Mode expansion of the free transverse field and the field strength per photon

Problem

Quantise the free electromagnetic field in a periodic cube, in the gauge ∇·A = 0. Derive the mode expansion of A with its normalisation, express the energy and momentum through photon numbers, and find the root-mean-square (rms) electric field of one mode. Evaluate the result for one X-ray mode in a volume of one cubic micrometre.

Premises and conventions

P1. SI units are used. There are no charges or currents, and the fields obey Maxwell's equations in vacuum, with E = −∇φ − ∂A/∂t and B = ∇×A.

P2. The potentials are periodic in a cube of side L and volume V = L³. The allowed wave vectors are k = (2π/L)(ν₁, ν₂, ν₃) with integers ν₁, ν₂, ν₃. The spatial average of A is zero, so k = 0 is left out.

P3. Sums run over 0 < |k| ≤ K with a fixed cutoff K. They are therefore finite and contain −k together with k.

P4. The Lagrangian, energy and momentum of the field are

Λ = (ε₀/2) ∫ (E² − c²B²) d³r,
H = (ε₀/2) ∫ (E² + c²B²) d³r,
P = ε₀ ∫ E×B d³r,

with all integrals taken over the cube.

P5. Independent real coordinates qₘ and their conjugate momenta pₘ become Hermitian operators. At equal times [qₘ, pₘ′] = iħ δ(m,m′), while coordinates commute with coordinates and momenta with momenta. The Heisenberg picture is used.

Here δ is the Kronecker symbol, and j, l label Cartesian components. A dagger means the complex conjugate of a classical quantity or the Hermitian conjugate of an operator, and "h.c." is the conjugate of the preceding term. The dot product implies no conjugation. In each term of a sum, ω = c|k| belongs to the wave vector of that term.

Solution

Step 1. Gauge and wave equation

The gauge transformation A → A + ∇χ, φ → φ − ∂χ/∂t leaves E and B unchanged. It makes A transverse if ∇²χ = −∇·A. The divergence of a periodic field has zero average, so this equation has a periodic solution, obtained by dividing each Fourier coefficient of its right side by −|k|². We may thus impose ∇·A = 0.

Gauss's law ∇·E = 0 then reads ∇²φ = 0. Every Fourier coefficient of φ with k ≠ 0 vanishes, so ∇φ = 0 and

E = −∂A/∂t,  B = ∇×A.  (1)

Insert (1) into ∇×B = c⁻² ∂E/∂t and use ∇×(∇×A) = ∇(∇·A) − ∇²A. The result is

∂²A/∂t² = c²∇²A.  (2)

Step 2. Plane waves and polarisations

Write A = Σₖ Ã(k) exp(ik·r) and E = Σₖ Ẽ(k) exp(ik·r). The Fourier coefficient of B is ik×Ã(k). Since the fields are real, Ã†(k) = Ã(−k) and Ẽ†(k) = Ẽ(−k). Since they are free of divergence, k·Ã(k) = k·Ẽ(k) = 0.

A plane wave with an allowed nonzero wave vector has a whole, nonzero number of periods along at least one edge of the cube and integrates to zero. Hence

∫ exp[i(k + k′)·r] d³r = V δ(k′,−k).  (3)

For each k choose two polarisation vectors e(k,s), s = 1, 2, real or complex, with

k·e(k,s) = 0,  e*(k,s)·e(k,s′) = δ(s,s′).

Together with k/|k| they form an orthonormal basis. Its completeness relation gives

Σₛ eⱼ(k,s) eₗ*(k,s) = δ(j,l) − kⱼkₗ/|k|² ≡ Tⱼₗ(k).  (4)

The matrix T projects on the plane perpendicular to k. It is real, symmetric and even in k.

Step 3. Normal amplitudes

Equations (1) and (2) give dÃ/dt = −Ẽ and dẼ/dt = ω²Ã. These are decoupled by the transverse vector

b(k) = ½ [Ã(k) − iẼ(k)/ω],  (5)

for which db/dt = ½(−Ẽ − iωÃ) = −iωb. Thus b(k) varies as exp(−iωt).

By the reality conditions, b†(−k) = ½ [Ã(k) + iẼ(k)/ω]. Adding this to (5), and subtracting it from (5), yields

Ã(k) = b(k) + b†(−k),  Ẽ(k) = iω [b(k) − b†(−k)].  (6)

Insert (6) into the Fourier series of A and rename −k as k in the second term:

A = Σₖ [b(k) exp(ik·r) + h.c.].  (7)

Step 4. Canonical commutators

The coefficients Ã(k) are complex and are linked in pairs, whereas P5 requires independent real coordinates. Take one k from each pair ±k and two real polarisation vectors e for it, and form the functions

√(2/V) e cos(k·r),  √(2/V) e sin(k·r).

Call them fₘ(r). By (3) they are orthonormal, and they span the real transverse fields allowed by P2 and P3. Put A = Σₘ qₘfₘ. Integration by parts, whose surface terms cancel by periodicity, gives ∫ B² d³r = −∫ A·∇²A d³r = Σₘ |k|²qₘ². Therefore

Λ = (ε₀/2) Σₘ [(dqₘ/dt)² − ω²qₘ²].  (8)

Each qₘ is a harmonic oscillator in which ε₀ takes the place of the mass. Its conjugate momentum is pₘ = ε₀ dqₘ/dt, so E = −Σₘ pₘfₘ/ε₀. By P5,

[Aⱼ(r), Eₗ(r′)] = −(iħ/ε₀) Σₘ fₘⱼ(r) fₘₗ(r′).

The cosine and sine functions combine through cos x cos y + sin x sin y = cos(x − y), and the polarisation sum is (4). Each pair ±k thus contributes (2/V) Tⱼₗ(k) cos[k·(r − r′)] to the sum over m. Splitting the cosine into two exponentials restores the sum over all k:

[Aⱼ(r), Eₗ(r′)] = −(iħ/(ε₀V)) Σₖ Tⱼₗ(k) exp[ik·(r − r′)].  (9)

Multiply by exp(−ik·r − ik′·r′)/V² and integrate over r and r′ with (3):

[Ãⱼ(k), Ẽₗ(k′)] = −(iħ/(ε₀V)) Tⱼₗ(k) δ(k′,−k).  (10)

The components of Ã commute with one another, as do those of Ẽ, because they are built from the qₘ alone and the pₘ alone, respectively.

Step 5. Normalisation of the modes

Use (5) and its conjugate b†(k′) = ½ [Ã(−k′) + iẼ(−k′)/ω′], where ω′ = c|k′|. By (10), a nonzero commutator requires |k′| = |k|, so we may set ω′ = ω:

[bⱼ(k), bₗ†(k′)] = (i/(4ω)) ([Ãⱼ(k), Ẽₗ(−k′)] − [Ẽⱼ(k), Ãₗ(−k′)])
= (i/(4ω)) (−2iħ/(ε₀V)) Tⱼₗ(k) δ(k,k′)
= C² Tⱼₗ(k) δ(k,k′),

where

C = √(ħ/(2ε₀ωV)).  (11)

In [bⱼ(k), bₗ(k′)] the two mixed commutators enter with the same coefficient. They are equal and opposite, so this commutator vanishes.

Now define dimensionless operators by a(k,s) = e*(k,s)·b(k)/C. Since b(k) is transverse, (4) gives b(k) = C Σₛ a(k,s) e(k,s). The projector T leaves each e(k,s) unchanged, and these vectors are orthonormal, so

[a(k,s), a†(k′,s′)] = δ(k,k′) δ(s,s′),  [a(k,s), a(k′,s′)] = 0.  (12)

The factor (11) is thus fixed by the canonical commutator together with the unit normalisation in (12). Equation (7) becomes the mode expansion

A = Σₖₛ √(ħ/(2ε₀ωV)) [a(k,s) e(k,s) exp(ik·r) + h.c.].  (13)

From (6), and from the curl of (13),

E = Σₖₛ E₀ [i a(k,s) e(k,s) exp(ik·r) + h.c.],  (14)
B = Σₖₛ (E₀/c) [i a(k,s) (k/|k|)×e(k,s) exp(ik·r) + h.c.],  (15)

with

E₀ = ωC = √(ħω/(2ε₀V)).  (16)

Step 6. Energy

By (3), the integral of a product of two fields pairs the coefficient at k in the first factor with the coefficient at −k in the second. Keeping the order of the operators, define

D(k) = b(k)·b†(k) + b†(−k)·b(−k),
G(k) = b(k)·b(−k) + b†(−k)·b†(k).

For the electric field, (6) gives

∫ E² d³r = −V Σₖ ω² [b(k) − b†(−k)]·[b(−k) − b†(k)] = V Σₖ ω² [D(k) − G(k)].

For vectors X and Y perpendicular to k, (k×X)·(k×Y) = |k|² X·Y. The magnetic term is therefore

c² ∫ B² d³r = V Σₖ ω² [b(k) + b†(−k)]·[b(−k) + b†(k)] = V Σₖ ω² [D(k) + G(k)].

The terms G, which couple opposite wave vectors, cancel in the sum. Renaming −k as k in the second part of D gives

H = ε₀V Σₖ ω² [b(k)·b†(k) + b†(k)·b(k)].  (17)

Orthonormality of the polarisations turns the bracket into C² Σₛ (aa† + a†a), and ε₀Vω²C² = ħω/2. With the number operator N(k,s) = a†(k,s) a(k,s) and aa† = N + 1 from (12),

H = Σₖₛ ħω [N(k,s) + ½].  (18)

As a check, the Heisenberg equation gives da/dt = (i/ħ)[H, a] = −iωa, which agrees with the time dependence found in Step 3.

Step 7. Momentum

For X perpendicular to k, X×(k×Y) = k (X·Y), with X kept to the left of Y. Equations (3) and (6) then give

P = ε₀V Σₖ Ẽ(k)×[−ik×Ã(−k)]
= ε₀V Σₖ ωk [b(k) − b†(−k)]·[b(−k) + b†(k)].

The products b(k)·b(−k) and b†(−k)·b†(k) are even in k, because their factors commute. Multiplied by the odd factor ωk, they cancel between k and −k. In the term −ωk b†(−k)·b(−k), renaming −k as k reverses the sign. What remains is

P = ε₀V Σₖ ωk [b(k)·b†(k) + b†(k)·b(k)] = Σₖₛ ħk [N(k,s) + ½],

where ε₀VωC² = ħ/2 was used. This operator is Hermitian. By P3 the terms ħk/2 cancel in pairs, so

P = Σₖₛ ħk N(k,s).  (19)

Step 8. Photons

Consider one mode and drop its labels. Equation (12) implies [N, a] = −a and [N, a†] = a†. If |n⟩ is a normalised eigenstate of N with eigenvalue n, then a|n⟩ has eigenvalue n − 1 and squared norm n, while a†|n⟩ has eigenvalue n + 1 and squared norm n + 1.

A squared norm cannot be negative, so n ≥ 0. If n were not an integer, repeated application of a would produce a nonzero state with a negative eigenvalue. Hence n = 0, 1, 2, …, and with a suitable choice of phases

a|n⟩ = √n |n − 1⟩,  a†|n⟩ = √(n + 1) |n + 1⟩.  (20)

Number operators of different modes commute, so all of them can be diagonalised together. By (18) and (19), each application of a†(k,s) adds the energy ħω and the momentum ħk. This quantum is the photon. The vacuum has n = 0 in every mode, zero momentum and the energy Σₖₛ ħω/2.

Step 9. Field strength of one mode

Let E₁ be the term of one mode in (14). Since a and a† change n by one, ⟨n|E₁|n⟩ = 0. Its square is

E₁² = E₀² [aa† + a†a − (e·e) a² exp(2ik·r) − (e*·e*) a†² exp(−2ik·r)].

The last two terms change n by two and have no diagonal elements. The first two give n + 1 and n. The same calculation applies to the term B₁ of (15), since (k/|k|)×e is also a unit vector. Thus

⟨n|E₁²|n⟩ = (2n + 1) E₀²,  ⟨n|B₁²|n⟩ = (2n + 1) E₀²/c².  (21)

These values are independent of position, time and polarisation. Setting n = 0 identifies E₀ as the vacuum rms electric field per mode. Each photon adds 2E₀² = ħω/(ε₀V) to the mean square field. The electric and magnetic energies are each (2n + 1)ħω/4, and their sum reproduces the term of this mode in (18).

The real oscillators (8) provide a second route to E₀. Their ground state is proportional to exp(−ε₀ωq²/(2ħ)) and has ⟨p²⟩ = ε₀ħω/2. The cosine and sine functions of one polarisation together contribute

(2/V) [cos²(k·r) + sin²(k·r)] ⟨p²⟩/ε₀² = 2E₀²

to ⟨E²⟩. This is E₀² for each of the two travelling modes k and −k, as (21) requires.

Result

Under P1 to P5, the transverse potential has the expansion (13), and

H = Σₖₛ ħω (N + ½),  P = Σₖₛ ħk N,  E₀ = √(ħω/(2ε₀V)).

The field E₀ belongs to one travelling mode of one polarisation in the periodic volume V. It does not depend on the cutoff K, provided the mode is retained.

Numerical illustration

The given data are the Cu Kα photon energy, 8.05 keV, and the side L = 1000 nm, so that V = 1.00 × 10⁻¹⁸ m³. The wavelength is λ = 2πħc/(8.05 keV) = 0.1540 nm, and L/λ = 6492.76.

By P2, a mode travelling along an edge of the cube must have a whole number of wavelengths in the length L. We take the nearest such mode, ν₁ = 6493 and ν₂ = ν₃ = 0, with one polarisation and with K above its wave number. It has

|k| = 2πν₁/L = 4.08 × 10¹⁰ m⁻¹,
ω = c|k| = 1.22 × 10¹⁹ s⁻¹,
ħω = 8.0503 keV = 1.29 × 10⁻¹⁵ J.

Each photon in this mode carries the momentum ħ|k| = 4.30 × 10⁻²⁴ kg m/s, and the zero-point energy of the mode is ħω/2 = 4.025 keV. Equations (11) and (16) give

C = 6.98 × 10⁻¹³ V s/m,
E₀ = 8.53 × 10⁶ V/m,
E₀/c = 0.0285 T.

By (21), the rms electric field of the mode is 8.53 × 10⁶ V/m in the vacuum and rises to √3 E₀ = 1.48 × 10⁷ V/m when the mode holds one photon.

Step 9 gives the rms field √(2n + 1) E₀, which is plotted against the side L for n = 0, 1 and 4 photons, always for the mode along an edge whose photon energy is nearest to 8.05 keV. Since ω then hardly changes, the field falls as 1/√V, and the curves are parallel lines of slope −3/2 on the logarithmic axes. At every L, one photon raises the rms field to √3 times its vacuum value, and four photons raise it to 3 times that value.

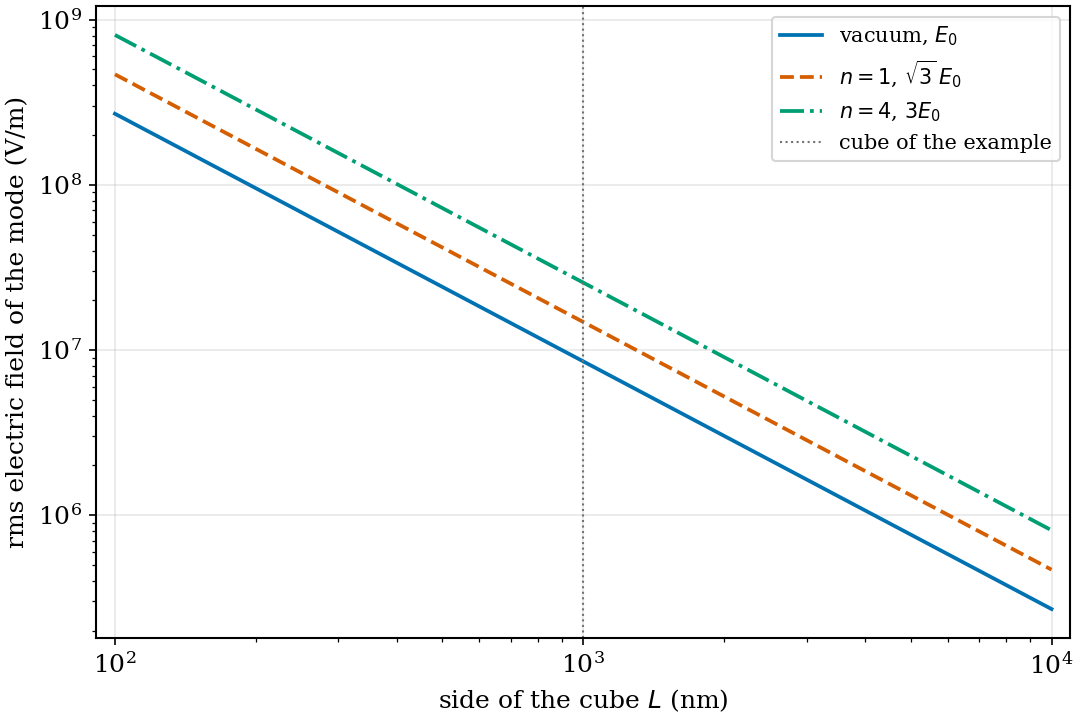

